\section{Pressure of greatest etch rate between the neutral and ion limits}

A tungsten film etched in an SF$_6$ plasma is modelled here as a surface that needs two supplies: fluorine atoms to cover it, and ions to remove the fluorinated tungsten. If the rate limited by the fluorine supply rises as a power of pressure and the rate limited by the ion supply falls as one, over all positive pressures, the etch rate has one maximum. This page derives its pressure, its height and the fluorine coverage at that point.

\subsection{Premises and conventions}

The etch rate $R$ is the speed at which the surface recedes, taken positive. The pressure $p$ is the chamber pressure, varied with all other settings fixed. The premises are:
\begin{enumerate}
\item The surface has $N$ sites per unit area, each holding at most one fluorine atom. A fraction $\theta$ of them is occupied.
\item Fluorine atoms arrive with flux $\Gamma_F$. One that meets an empty site sticks with probability $S$; one that meets an occupied site leaves again.
\item Ions arrive with flux $\Gamma_i$. Each removes on average $Y\theta$ tungsten atoms, and each tungsten atom takes $k$ fluorine atoms with it. No other process removes tungsten or fluorine.
\item The coverage is steady.
\item In the pressure interval considered, the two limiting rates defined below are power laws in $p$ with constant coefficients and exponents.
\end{enumerate}

\subsection{Step 1: the two limits add as reciprocals}

Fluorine is gained on the empty fraction $1-\theta$ and lost with the tungsten, so
\begin{equation}
N\frac{d\theta}{dt}=S\Gamma_F(1-\theta)-kY\Gamma_i\theta .
\end{equation}
For constant fluxes this equation is linear in $\theta$. A deviation from the steady value decays as $e^{-\lambda t}$ with $\lambda=(S\Gamma_F+kY\Gamma_i)/N>0$, so the steady state is reached from any initial coverage. In it,
\begin{equation}
S\Gamma_F(1-\theta)=kY\Gamma_i\theta .
\end{equation}

Let $n_W$ be the number of tungsten atoms per unit volume. Tungsten leaves with flux $Y\Gamma_i\theta$, so the surface recedes at $R=Y\Gamma_i\theta/n_W$. Define
\begin{equation}
R_n=\frac{S\Gamma_F}{k\,n_W},\qquad R_i=\frac{Y\Gamma_i}{n_W}.
\end{equation}
Dividing the steady balance by $k\,n_W$ gives two expressions for the same rate:
\begin{equation}
R=R_n(1-\theta)=R_i\theta .
\end{equation}
Hence $R/R_n=1-\theta$ and $R/R_i=\theta$. Adding these two fractions gives 1, and division by $R$ yields
\begin{equation}
\frac1R=\frac1{R_n}+\frac1{R_i},\qquad
\theta=\frac{R_n}{R_n+R_i}.
\end{equation}
As $\theta\to0$, $R/R_n\to1$: the rate is neutral-limited. As $\theta\to1$, $R/R_i\to1$: it is ion-limited.

\subsection{Step 2: the slope of the rate with pressure}

By the fifth premise,
\begin{equation}
R_n=a\,p^{s},\qquad R_i=b\,p^{-q},\qquad a,b,s,q>0 .
\end{equation}
The coefficient $a$ carries the unit of rate divided by pressure$^{s}$, and $b$ that of rate times pressure$^{q}$. The ratio $b/a$ therefore has the unit of pressure$^{s+q}$.

Differentiate the reciprocal law with respect to $\ln p$. Since $d(1/R_n)/d\ln p=-s/R_n$ and $d(1/R_i)/d\ln p=q/R_i$,
\begin{equation}
-\frac1R\,\frac{d\ln R}{d\ln p}=-\frac{s}{R_n}+\frac{q}{R_i}.
\end{equation}
Multiplying by $-R$ and inserting the two fractions from Step 1 gives
\begin{equation}
\frac{d\ln R}{d\ln p}=s(1-\theta)-q\theta .
\end{equation}
The logarithmic slope is thus the average of $s$ and $-q$, weighted by the empty and the occupied fraction of the surface.

\subsection{Step 3: one maximum, and its position}

The coverage follows from
\begin{equation}
\frac{\theta}{1-\theta}=\frac{R_n}{R_i}=\frac ab\,p^{\,s+q}.
\end{equation}
The right side increases with $p$, so $\theta$ does too. If the power laws are continued to all positive pressures, $\theta$ runs from 0 to 1 and the slope falls steadily from $s$ to $-q$. It passes through zero once, from positive to negative. That point is the single maximum of $R$. Marking values there with a star,
\begin{equation}
\theta_*=\frac{s}{s+q},\qquad
\frac{R_i}{R_n}\bigg|_*=\frac{1-\theta_*}{\theta_*}=\frac qs .
\end{equation}
Setting $(a/b)\,p_*^{\,s+q}=s/q$ and solving for the pressure gives
\begin{equation}
\boxed{\,p_*=\left(\frac{s\,b}{q\,a}\right)^{1/(s+q)}\,}
\end{equation}

If the power laws hold in a bounded interval that does not contain $p_*$, the slope has one sign throughout it. The greatest rate in the interval then lies at the end nearer to $p_*$.

The limiting rates are equal at the crossing pressure $p_\times=(b/a)^{1/(s+q)}$, so
\begin{equation}
\frac{p_*}{p_\times}=\left(\frac sq\right)^{1/(s+q)} .
\end{equation}
The maximum lies above the crossing for $s>q$, below it for $s<q$, and on it for $s=q$.

\subsection{Step 4: the greatest rate}

From $R=R_n(1-\theta)=R_i\theta$ at $\theta=\theta_*$,
\begin{equation}
R_*=\frac{q}{s+q}\,R_n(p_*)=\frac{s}{s+q}\,R_i(p_*) .
\end{equation}
Inserting $R_n(p_*)=a\,p_*^{\,s}$ and collecting the powers of $a$ and $b$,
\begin{equation}
R_*=\frac{q}{s+q}\left(\frac sq\right)^{s/(s+q)}a^{\,q/(s+q)}\,b^{\,s/(s+q)} .
\end{equation}
If $b$ is multiplied by a factor $f$ while $a$, $s$ and $q$ stay fixed, $p_*$ is multiplied by $f^{1/(s+q)}$ and $R_*$ by $f^{s/(s+q)}$. The coverage at the maximum does not change.

\subsection{Step 5: the shape around the maximum}

Let $u=p/p_*$. Then $R_n=R_n(p_*)\,u^{s}$ and $R_i=R_i(p_*)\,u^{-q}$. Step 4 gives $1/R_n(p_*)=q/[(s+q)R_*]$ and $1/R_i(p_*)=s/[(s+q)R_*]$. The reciprocal law becomes
\begin{equation}
\frac{R}{R_*}=\frac{s+q}{q\,u^{-s}+s\,u^{q}} .
\end{equation}
For the curvature, take the logarithm of $\theta/(1-\theta)$ and differentiate, which gives $d\theta/d\ln p=(s+q)\theta(1-\theta)$. The slope in Step 2 equals $s-(s+q)\theta$, so
\begin{equation}
\frac{d^2\ln R}{d(\ln p)^2}\bigg|_*=-(s+q)^2\theta_*(1-\theta_*)=-sq .
\end{equation}
The negative sign confirms the maximum, and the product $sq$ sets its sharpness on a logarithmic pressure scale.

\subsection{Numerical illustration: a model tungsten film in SF$_6$ plasma}

All parameters in this illustration are assumed, so the results belong to the model. At the reference pressure $p_0=$ 1~Pa the assumed limiting rates are $A=R_n(p_0)=$ 4~nm/s and $B=R_i(p_0)=$ 12~nm/s. The assumed exponents are $s=$ 0.8 and $q=$ 0.5, and the power laws are assumed to hold from 1 to 10~Pa.

With $a=A/p_0^{\,s}$ and $b=B\,p_0^{\,q}$, the boxed result reads
\begin{equation}
p_*=p_0\left(\frac{s\,B}{q\,A}\right)^{1/(s+q)} .
\end{equation}
This gives $p_*=$ 3.34~Pa, inside the assumed interval. The table lists the limiting rates, the etch rate and the coverage at four pressures.

\begin{center}
\begin{tabular}{lccccc}
\hline
Point & $p$ (Pa) & $R_n$ (nm/s) & $R_i$ (nm/s) & $R$ (nm/s) & $\theta$\\
\hline
$p_*/2$ & 1.67 & 6.03 & 9.28 & 3.66 & 0.394\\
$p_\times$ & 2.33 & 7.86 & 7.86 & 3.93 & 0.500\\
$p_*$ & 3.34 & 10.5 & 6.56 & 4.04 & 0.615\\
$2p_*$ & 6.68 & 18.3 & 4.64 & 3.70 & 0.798\\
\hline
\end{tabular}
\end{center}

At the maximum $R_i/R_n=$ 0.625, which equals $q/s$. Halving the pressure from there leaves a fraction 0.905 of the greatest rate, and doubling it leaves 0.916.

Now let the ion-limited rate double at every pressure, with the other parameters unchanged. At the old $p_*$ the etch rate becomes 5.83~nm/s. The maximum itself moves to 5.70~Pa, where the rate is 6.19~nm/s. The greatest rate is therefore reached at a higher pressure, where the rise of $R_n$ and the fall of $R_i$ with pressure together restore the coverage $s/(s+q)$.

Pressure $p$ runs from 1 to 10 Pa in the plot of the etch rate $R$, drawn for $B=$ 12 nm/s and for twice that value, with $A=$ 4 nm/s, $s=$ 0.8 and $q=$ 0.5 held fixed. Each curve rises to a single maximum at its marked pressure and then falls slowly. Doubling the ion-limited rate raises the etch rate throughout the interval and moves the maximum to higher pressure.

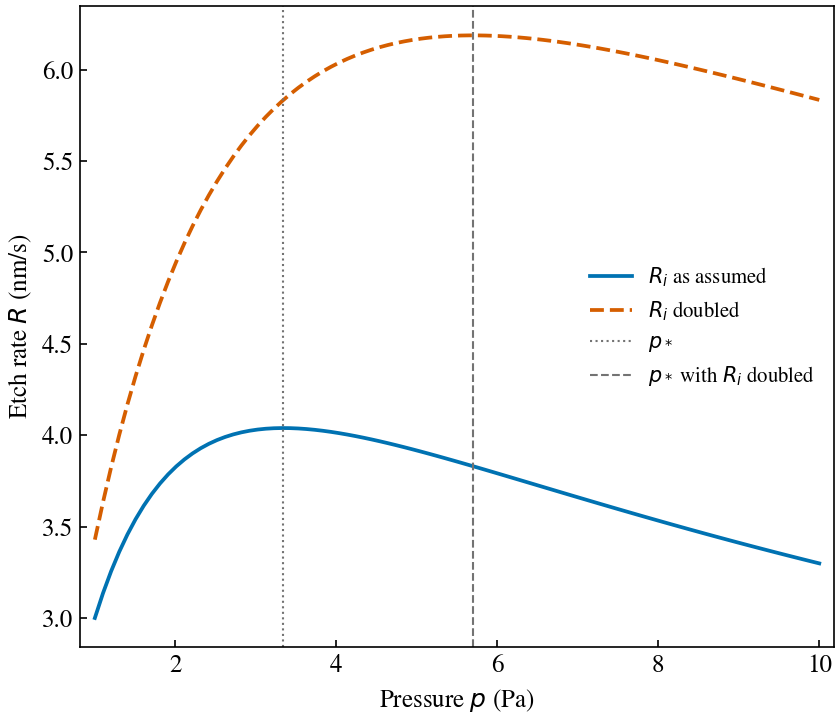

